## Curvature from inclined edge dislocations: three line families and two sheets

### Statement and conventions

A thick nitride crystal grows along the unit vector $\hat z$. It is threaded by edge dislocations whose Burgers vectors lie in the growth plane and have the common length $b$. The density $\rho$ is the number of lines per unit area of a plane perpendicular to $\hat z$. Each line makes the angle $A$ with $\hat z$ and leans so that its extra half-plane becomes narrower as the crystal grows. If the Burgers directions are distributed isotropically in the plane, a crystal free of forces and moments takes the curvature

$$\kappa=\tfrac12\,b\,\rho\tan A .$$

Curvature is counted positive when its centre lies on the growth side, so that the growth surface is concave. Strain is positive in extension. All strains and slopes are small and are kept to first order, and strains are averaged over an area that contains many lines.

The smallest model used here has three families of lines and two thin sheets of crystal. Three families supply the isotropy, and two sheets supply a difference between top and bottom.

### The model

The three families have equal densities $\rho/3$. Their Burgers directions are the unit vectors

$$m_i=(\cos\theta_i,\ \sin\theta_i),\qquad \theta_i=\theta_0,\ \theta_0+120^\circ,\ \theta_0+240^\circ ,$$

which match the threefold symmetry of a hexagonal basal plane. They add to zero. For each family let $p_i=\hat z\times m_i$, the in-plane direction perpendicular to $m_i$. The extra half-plane of a line is perpendicular to $m_i$. It begins at the line and extends towards $+p_i$.

The lower sheet lies at $z=-d/2$ and the upper sheet at $z=+d/2$. Between them a line of family $i$ shifts towards $+p_i$ by

$$s=d\tan A ,$$

so every half-plane is narrower by $s$ in the upper sheet. The sheets store energy through in-plane strain. The spacer between them stores none, but it keeps their separation at $d$ and keeps straight normals perpendicular to the sheets.

### Counting the missing half-planes

Take a row of atoms of length $L$ along $m_i$, at the coordinate $y$ along $p_i$. A line at coordinate $v$ in the lower sheet contributes a half-plane to the row there if $v<y$. In the upper sheet the same line sits at $v+s$, and it contributes if $v+s<y$. The row therefore loses the half-planes of the lines with

$$y-s<v<y .$$

These lines occupy an area $Ls$, and their number is $(\rho/3)Ls$. Each missing half-plane shortens the row by $b$. The natural strain of the upper sheet relative to the lower one, measured along $m_i$, is therefore $-(\rho/3)\,b\,s$.

A row along another in-plane unit vector $n$ meets these half-planes in proportion to $m_i\cdot n$, and each one missing removes a displacement along $m_i$. As a tensor, the contribution of the family is

$$-\frac{\rho}{3}\,b\,s\;m_i m_i^{T}.$$

Reversing a Burgers vector reverses both $m_i$ and $p_i$. The product $m_im_i^T$ stays the same, so lines of opposite sign add their effects when both have shrinking half-planes.

### Adding the three families

The sum of the three products is diagonal:

$$\sum_{i=1}^{3}m_im_i^{T}=\frac32\begin{pmatrix}1&0\\0&1\end{pmatrix}.$$

Indeed, the diagonal entries are sums of $\cos^2\theta_i$ and $\sin^2\theta_i$, each equal to $3/2$, while the off-diagonal sum of $\cos\theta_i\sin\theta_i$ vanishes. The upper sheet thus has the natural strain

$$\varepsilon^*_{\rm up}-\varepsilon^*_{\rm low}=-\tfrac12\,b\,\rho\,d\tan A\equiv-g\,d,\qquad g=\tfrac12\,b\,\rho\tan A ,$$

the same in every in-plane direction. The factor $\tfrac12$ arises because each family shortens one of the two in-plane directions, and the isotropic sum shares this shortening equally between them.

### Two unknowns and two sheets

Let the assembly have a mean in-plane strain $e_0$ and a spherical deflection

$$w=\tfrac12\kappa\,(x^2+y^2).$$

Since normals stay perpendicular to the sheets, a point at height $z$ moves sideways by $-z\nabla w$ in addition to the uniform stretch. The in-plane strain at that height is

$$\varepsilon(z)=e_0-\kappa z .$$

Uniform germanium doping may add a natural strain $e_{\rm d}$, equal in both sheets. The natural strains are then $e_{\rm d}$ below and $e_{\rm d}-gd$ above. With a positive biaxial modulus $M$ and a thickness $t$ for each sheet, the energy per area is

$$W=Mt\left[\left(e_0+\frac{\kappa d}{2}-e_{\rm d}\right)^2+\left(e_0-\frac{\kappa d}{2}-e_{\rm d}+gd\right)^2\right].$$

Both squares can vanish together. This gives two linear equations,

$$e_0+\frac{\kappa d}{2}=e_{\rm d},\qquad e_0-\frac{\kappa d}{2}=e_{\rm d}-gd .$$

Their difference gives $\kappa d=gd$, and their sum gives the mean strain:

$$\kappa=g=\tfrac12\,b\,\rho\tan A,\qquad e_0=e_{\rm d}-\frac{gd}{2}.$$

Since $W$ cannot be negative and the two equations have one solution, this is the equilibrium of the free assembly. The modulus, the sheet thickness and the separation have dropped out of the curvature. The uniform dopant strain changes the size of the crystal and leaves its curvature unchanged.

The sign also follows. The upper sheet is naturally shorter, so it lies on the inside of the bend, and the growth surface is concave.

### Numbers for a model nitride

Consider a uniformly germanium-doped model nitride with 10⁶ lines per cm² inclined by 3°. The Burgers length is assumed to be 0.32 nm, the sheet separation 0.1 mm and the crystal diameter $D$ 50 mm. The results belong to this model.

A cell that holds one line of each family has the area $3/\rho$. The lateral shift between the sheets is smaller than the side of a square of this area.

| Quantity | Expression | Value |
|---|---|---|
| Cell area | $3/\rho$ | 300 µm² |
| Lateral shift of a line | $d\tan A$ | 5.24 µm |
| Shortening along $m_i$ by one family | $\rho bs/3$ | 5.59 × 10⁻⁶ |
| Shortening by all three families | $\rho bs/2$ | 8.39 × 10⁻⁶ |
| Curvature | $\kappa$ | 0.0839 m⁻¹ |
| Radius of curvature | $1/\kappa$ | 11.9 m |

The deflection at the rim, relative to the centre, is

$$w(D/2)=\frac{\kappa D^2}{8},$$

which gives 26.2 µm. The slope of the lattice planes is $\kappa r$ at radius $r$, directed outwards. Between opposite ends of a diameter the lattice orientation therefore changes by $\kappa D$, or 0.240 degrees. A flat surface cut through the free crystal meets lattice planes whose tilt varies by this angle across the diameter.

### Comparison with the general statement

**Any isotropic set of Burgers directions.** Replace the three families by an arbitrary distribution of unit vectors $m$. The natural strain difference becomes

$$-b\,\rho\,d\tan A\;\langle mm^T\rangle ,$$

where the brackets denote the average over lines. The trace of $\langle mm^T\rangle$ is $\langle m\cdot m\rangle=1$. If this tensor is isotropic in two dimensions, its two equal diagonal entries must each be $\tfrac12$. The three-family model therefore has the same curvature as a continuous isotropic distribution. An angular density $(1+q\cos3\varphi)/2\pi$ with $|q|<1$ also gives this value, although it is not uniform in angle.

**Any thickness.** In a continuous crystal the half-planes shrink steadily with height. Put $z=0$ at a reference height and measure natural strain from its value there. The natural in-plane strain is then $-gz$ in both directions. Consider the displacement

$$u_x=-gxz,\qquad u_y=-gyz,\qquad u_z=\tfrac12g(x^2+y^2).$$

Its normal strains are $\varepsilon_{xx}=\varepsilon_{yy}=-gz$ and $\varepsilon_{zz}=0$. Its shear strains vanish; for example,

$$2\varepsilon_{xz}=\frac{\partial u_x}{\partial z}+\frac{\partial u_z}{\partial x}=-gx+gx=0 .$$

The total strain equals the natural strain at every height, so the averaged elastic strain and stress are zero throughout. The free surfaces carry no load. The deflection has curvature $g$, whatever the thickness and the elastic constants. The two-sheet result thus agrees with the continuum result at every separation $d$.

**Mixed sense of inclination.** Suppose that a fraction $f$ of the lines has shrinking half-planes and the rest has growing ones, with both groups isotropic and inclined by the same angle $A$. The second group contributes with $s$ replaced by $-s$, and the curvature becomes

$$\kappa=(2f-1)\,\tfrac12\,b\,\rho\tan A .$$

It vanishes for equal groups. The common sense of shortening is therefore a necessary premise of the full value.

**Density counted across the lines.** If $\rho_\perp$ is the number of lines per unit area perpendicular to the lines themselves, a horizontal plane cuts $\rho=\rho_\perp\cos A$ lines per unit area. The same curvature then reads $\tfrac12 b\rho_\perp\sin A$.

### Two worked variations

**One family.** Let all lines have Burgers vectors along $\pm m$, with shrinking half-planes. The average $\langle mm^T\rangle$ is then $mm^T$. The free crystal bends into a cylinder with curvature $b\rho\tan A$ along $m$ and zero curvature along $p$. For the model numbers the curvature along $m$ is 0.168 m⁻¹. Its average over the two in-plane directions is again $\tfrac12b\rho\tan A$.

**Inclination in the upper half.** Let a plate of thickness $h$ and uniform biaxial modulus extend from $z=-h/2$ to $z=h/2$. The three families run vertically below $z=0$ and lean by $A$ above it. The natural strain is

$$\varepsilon^*(z)=0\ \ (z<0),\qquad \varepsilon^*(z)=-gz\ \ (z>0).$$

Equilibrium minimises $\int(e_0-\kappa z-\varepsilon^*)^2\,dz$. The derivative with respect to $\kappa$ vanishes when

$$\kappa=-\frac{12}{h^3}\int_{-h/2}^{h/2}z\,\varepsilon^*(z)\,dz
=\frac{12g}{h^3}\int_0^{h/2}z^2\,dz=\frac g2 .$$

The model numbers give 0.0419 m⁻¹ and a radius of 23.9 m. 

The straight line of the total strain lies above the kinked natural strain near both faces and below it around the middle, so the bent plate remains elastically stretched at its faces and compressed at its centre. Both strains are plotted in units of $gh$ against the height $z/h$, for lines that lean only above $z=0$. The total strain has $\kappa=g/2$ and the mean value $e_0=-gh/8$, which follows from minimising the same integral with respect to $e_0$.

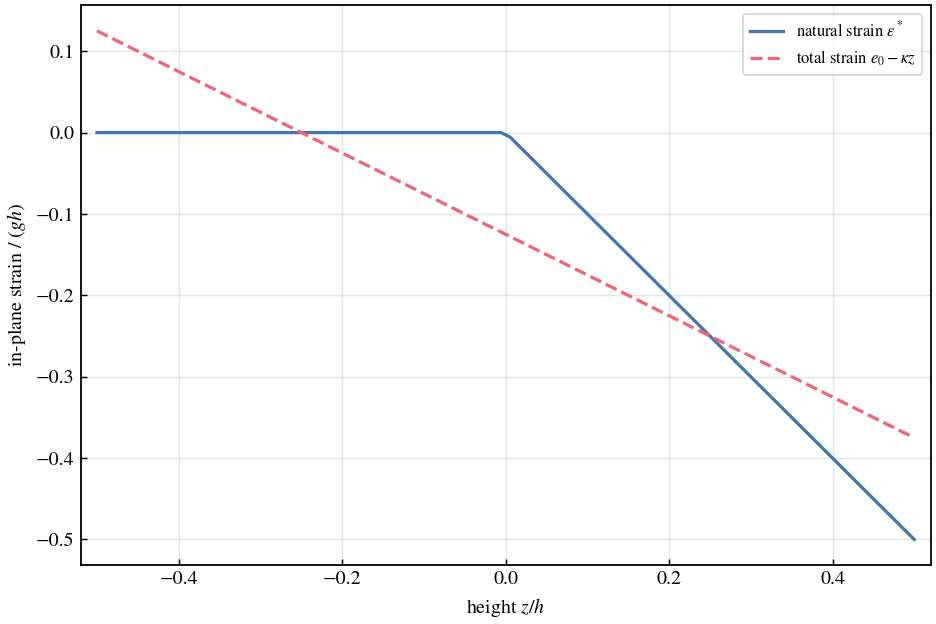

